The high-frequency tail of the electron-gas kernel from two-pair excitation

At each "Predict", try the next step before reading on.

1. Premises and conventions

We use Hartree atomic units, ħ = mₑ = e²/(4πε₀) = 1. Energies and frequencies are measured in the hartree Eₕ and lengths in the Bohr radius a₀. Fields vary as exp(iq·r − iωt), with ω > 0 and q along z. The indices α and β label Cartesian components.

(P1) N nonrelativistic electrons fill a large periodic volume V with a rigid neutralising background. The density is n = N/V, the temperature is zero, and half the electrons have each spin. The Hamiltonian is H = H₀ + W, where H₀ is the kinetic energy and W is the sum of the pair interactions v(r) = 1/r. The Fourier transform of v is v_k = 4π/k², and the background cancels its k = 0 component. Without W, the ground state is the Fermi sphere of radius k_F = (3π²n)^(1/3).

(P2) The limit q → 0 is taken at fixed ω.

(P3) The imaginary part of the kernel is calculated to the lowest nonvanishing order in W.

(P4) The frequency satisfies ω ≫ k_F², and we seek the leading term in this limit.

(P5) Each kernel is analytic in the upper half of the ω plane and tends there to a real constant f(∞) at large |ω|. On the real axis its imaginary part is bounded and odd in ω.

To define the kernels, couple a weak vector potential A through p → p + A. Let χ be the response of the current density to the total macroscopic field, external plus Hartree. The components ±q of W generate the Hartree field, so they are left out in calculating χ. Let χ_s be the same response for noninteracting electrons. The exchange-correlation kernel f is defined by

1/χ_s − 1/χ = (q²/ω²) f.   (1)

With A along z this gives the longitudinal kernel f_L, and with A along x the transverse kernel f_T. By continuity and gauge invariance the density response is q²/ω² times the longitudinal current response. Hence f_L is also the difference of the inverse density responses, which is the scalar kernel of time-dependent density functional theory. Both kernels have the dimension of energy times volume.

2. From the kernel to the stress

Predict: what is χ at q = 0, and does the interaction change it?

A uniform A adds A to every velocity, and W conserves the total momentum. The induced current density is therefore nA with or without interaction, so χ and χ_s both tend to n. Multiplying (1) by χχ_s gives, to order q²,

χ − χ_s = n² (q²/ω²) f.

A noninteracting electron can absorb at most the energy qk_F + q²/2 from a field of wave vector q. Under (P2) this falls below ω, so Im χ_s = 0 and

Im f = lim(q→0) [ω²/(n²q²)] Im χ.   (2)

The spectral representation of linear response gives

Im χ = −(π/V) Σ_m |⟨m|J_α|0⟩|² δ(ω − ω_m).   (3)

Here |0⟩ is the ground state, |m⟩ is an eigenstate with excitation energy ω_m, and α is z for L and x for T. The current operator is a sum over the electrons a:

J_α = ½ Σ_a [p_aα exp(iq·r_a) + exp(iq·r_a) p_aα].

Predict: equation (2) needs Im χ to order q². Which equation of motion brings a factor q out of J?

It is the momentum balance. In dJ_α/dt = i[H, J_α], differentiating the exponential gives iq p_aα p_aβ with β = z, to first order in q. Differentiating the momentum gives the forces. Two electrons a and b at separation r = r_a − r_b feel the opposite forces −∇v and +∇v. Together they contribute −∂_αv [exp(iq·r_a) − exp(iq·r_b)], which is −iq r_z ∂_αv to first order. Thus

[H, J_α] = q P_αz,   (4)

where the volume-integrated stress is

P_αβ = K_αβ + U_αβ,
K_αβ = Σ_a p_aα p_aβ,
U_αβ = −Σ_(a<b) r_β ∂_αv(r).   (5)

A matrix element of (4) reads ω_m⟨m|J_α|0⟩ = q⟨m|P_αz|0⟩. Insert this in (3). The resulting factor q²/ω² cancels the factor ω²/q² in (2), leaving

Im f = −[π/(n²V)] Σ_m |⟨m|P_αz|0⟩|² δ(ω − ω_m).   (6)

The longitudinal kernel is thus set by P_zz and the transverse kernel by P_xz.

3. Which states are excited?

Predict: can the stress create a single electron-hole pair?

It cannot. P conserves total momentum and does not act on spin, so a single excited electron would have to land in the hole it left.

Next expand in W, starting from Slater determinants of plane waves. K is diagonal in this basis, with eigenvalues K(m), so ⟨m|P|0⟩ vanishes at zeroth order. Write U_m0 and W_m0 for matrix elements between determinant m and the Fermi sphere. Three terms arise at first order.

First, U is itself of first order and contributes U_m0.

Second, the ground state contains determinant m with amplitude −W_m0/ω_m. Through K this contributes −K(m)W_m0/ω_m.

Third, the excited state contains the Fermi sphere, with an energy denominator of the opposite sign. Through K this contributes +K(0)W_m0/ω_m.

The sum is

⟨m|P|0⟩ = U_m0 − W_m0 [K(m) − K(0)]/ω_m.   (7)

U and W are two-body operators and move at most two electrons. Since one-pair states are excluded, the states in (7) have two electrons outside the Fermi sphere and two holes inside it. The amplitude is of first order in W, so Im f is of second order. At this order we may use unperturbed energies in the delta function of (6).

4. The two-pair matrix element

Take two electrons of opposite spin. Let the spin-up electron go from momentum Q/2 + p to Q/2 + k, and the spin-down electron from Q/2 − p to Q/2 − k. The total momentum Q drops out of both differences in (7):

ω_m = k² − p²,
K_αβ(m) − K_αβ(0) = 2(k_α k_β − p_α p_β).   (8)

The momentum transfer is t = k − p, and W_m0 = v_t/V.

Predict: what is the Fourier transform of −r_β ∂_αv?

Under the transform, ∂_α becomes i t_α and r_β becomes i ∂/∂t_β. The two factors i cancel the minus sign. With ∂v_t/∂t_β = −2t_β v_t/t², we obtain

U_m0 = (1/V) ∂(t_α v_t)/∂t_β = (v_t/V)(δ_αβ − 2t_α t_β/t²).   (9)

Inserting (8) and (9) in (7) gives ⟨m|P_αβ|0⟩ = M_αβ/V, with

M_αβ(k, p) = v_t [δ_αβ − 2t_α t_β/t² − 2(k_α k_β − p_α p_β)/(k² − p²)].   (10)

The trace checks the signs. For the Coulomb interaction −r·∇v = v, so the trace of P is 2H₀ + W = 2H − W. H has no elements between different eigenstates, so the trace of M must be −v_t. Equation (10) gives (3 − 2 − 2)v_t, as required.

Predict: what remains of (10) at high frequency?

Both initial momenta lie in the Fermi sphere, so p ≤ k_F. Energy conservation gives k² = ω + p², so (P4) makes k much larger than p. To leading order t = k and ω = k², and with the unit vector k̂ along k,

M_αβ = v_k (δ_αβ − 4 k̂_α k̂_β).   (11)

Half of the coefficient 4 comes from the potential stress U. The other half comes from the kinetic stress K acting on the fast pairs that W mixes into the ground state.

5. The role of spin

Predict: do electrons of parallel spin contribute as much as those of opposite spin?

For parallel spins, interchanging the two final momenta gives the same determinant with the opposite sign. The amplitude is then the direct term minus the exchange term:

M_αβ(k, p) − M_αβ(−k, p).

Expression (11) is even in k, so the leading terms cancel. What remains is of order (p/k)v_k. Its square is smaller than the square of (11) by a factor of order k_F²/ω, while the numbers of parallel and antiparallel pairs are equal for large N. The leading tail therefore comes from antiparallel spins alone. For them k and −k label different final states, and there is no exchange term.

6. Summing over the final states

Predict: how many initial pairs are there, and which final states does the Pauli principle block?

There are N/2 choices for each spin, and so N²/4 antiparallel pairs. Since |Q|/2 ≤ k_F, the final momenta Q/2 ± k lie outside the Fermi sphere whenever k > 2k_F. Because k² ≥ ω, no final state is blocked once ω > 4k_F².

Expression (11) does not depend on the initial momenta, so their sum gives the factor N²/4. The sum over k becomes V∫d³k/(2π)³ over all directions, and the squared matrix element carries 1/V². In (6) these factors combine with 1/(n²V) to give N²/(4n²V²) = 1/4. The density cancels:

Im f = −(π/4) ∫ [d³k/(2π)³] M_αz² δ(ω − k²).   (12)

Predict the power of ω before doing the integral.

The radial integral is

∫ [4πk² dk/(2π)³] δ(ω − k²) = √ω/(4π²).

On the energy shell v_k² = 16π²/ω². The product of the two factors falls as ω^(−3/2):

Im f = −(π/4)(16π²/ω²)(√ω/(4π²)) B = −πB ω^(−3/2),   (13)

where B is the average of (δ_αz − 4k̂_α k̂_z)² over directions.

With k̂_z = cos θ uniformly distributed between −1 and 1, the averages are ⟨k̂_z²⟩ = 1/3 and ⟨k̂_z⁴⟩ = 1/5. Averaging over the azimuth replaces k̂_x² by ½(1 − k̂_z²), so ⟨k̂_x² k̂_z²⟩ = ½(1/3 − 1/5) = 1/15.

Predict the two values of B.

They are

B_L = ⟨(1 − 4k̂_z²)²⟩ = 1 − 8/3 + 16/5 = 23/15,
B_T = 16⟨k̂_x² k̂_z²⟩ = 16/15.

Under (P1) to (P4), the tails are therefore

Im f_L → −(23π/15) ω^(−3/2),
Im f_T → −(16π/15) ω^(−3/2).   (14)

For the next step we need the order of the remainder. For ω > 4k_F², the integral of the squared amplitude over the energy shell is a smooth function of the vector p/√ω. Equation (10) is unchanged when k and p are both reversed, so this function is even in p and has no linear term. The antiparallel correction is thus of relative order k_F²/ω, like the parallel-spin contribution. The remainder in (14) is of order ω^(−5/2).

7. The real part

Predict: does Re f approach f(∞) from above or from below?

By (P5) the Kramers-Kronig relation holds in the form

Re f(ω) − f(∞) = (2/π) PV∫₀^∞ ω′ Im f(ω′)/(ω′² − ω²) dω′,   (15)

where PV denotes the principal value. Write Im f(ω′) = −C ω′^(−3/2) + g(ω′), with C = πB.

At large ω′, the remainder g falls smoothly as ω′^(−5/2). At small ω′, the product ω′g grows as ω′^(−1/2), because Im f is bounded. The integral of ω′g therefore converges at both ends, and g contributes a term of order ω^(−2) to (15).

In the power-law term put ω′ = ωu². Its contribution is

−(2C/π) ω^(−3/2) PV∫₀^∞ 2 du/(u⁴ − 1).

Split the integrand:

2/(u⁴ − 1) = 1/(u² − 1) − 1/(u² + 1).

The first fraction has the antiderivative ½ ln|(u − 1)/(u + 1)|. This vanishes at zero and at infinity, and its values on the two sides of the pole cancel in the principal value. The second fraction integrates to π/2. The whole integral is −π/2, so the contribution is +C ω^(−3/2). This falls more slowly than ω^(−2) and is the leading term:

Re f_L → f_L(∞) + (23π/15) ω^(−3/2),
Re f_T → f_T(∞) + (16π/15) ω^(−3/2).   (16)

Each real part approaches its limit from above, by an amount equal to the magnitude of the imaginary tail.

8. A model metal at ten times the plasma frequency

Treat the conduction electrons of a model metal line as a uniform gas with an assumed density parameter r_s = 3, defined by n = 3/(4πr_s³) in atomic units. This gives n = 5.97 × 10²² cm⁻³ and k_F = 0.640 a₀⁻¹. The plasma frequency ω_p = √(4πn) corresponds to an energy of 9.07 eV. At ω = 10 ω_p the energy is 90.7 eV, or ω = 3.33 in atomic units.

Predict: is any final state blocked at this frequency, and which kernel has the larger tail?

The ratio ω/k_F² is 8.15. It exceeds 4, so no final state is blocked. The longitudinal tail is the larger, by the factor 23/16. Since the atomic unit of the kernel is Eₕa₀³, the leading second-order terms (14) and (16) give, for this model,

Im f_L = −0.792 Eₕa₀³ = −3.19 eV Å³,
Im f_T = −0.551 Eₕa₀³ = −2.22 eV Å³,
Re f_L − f_L(∞) = +3.19 eV Å³,
Re f_T − f_T(∞) = +2.22 eV Å³.

The Kramers-Kronig step from (14) to (16) makes each real tail the mirror image of its imaginary tail, as the plot of these leading terms against ω/ω_p shows for r_s = 3, with the example at 10 ω_p marked. All four curves fall in magnitude as ω^(−3/2), and the longitudinal ones exceed the transverse ones by the factor 23/16 throughout. The whole range lies above 4k_F² = 4.9 ω_p, so no final state is blocked, but the omitted higher terms in k_F²/ω matter most at the left edge.

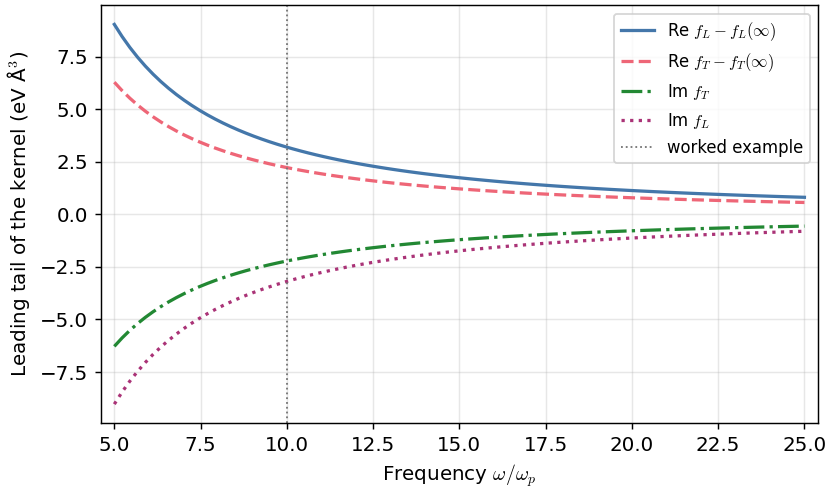

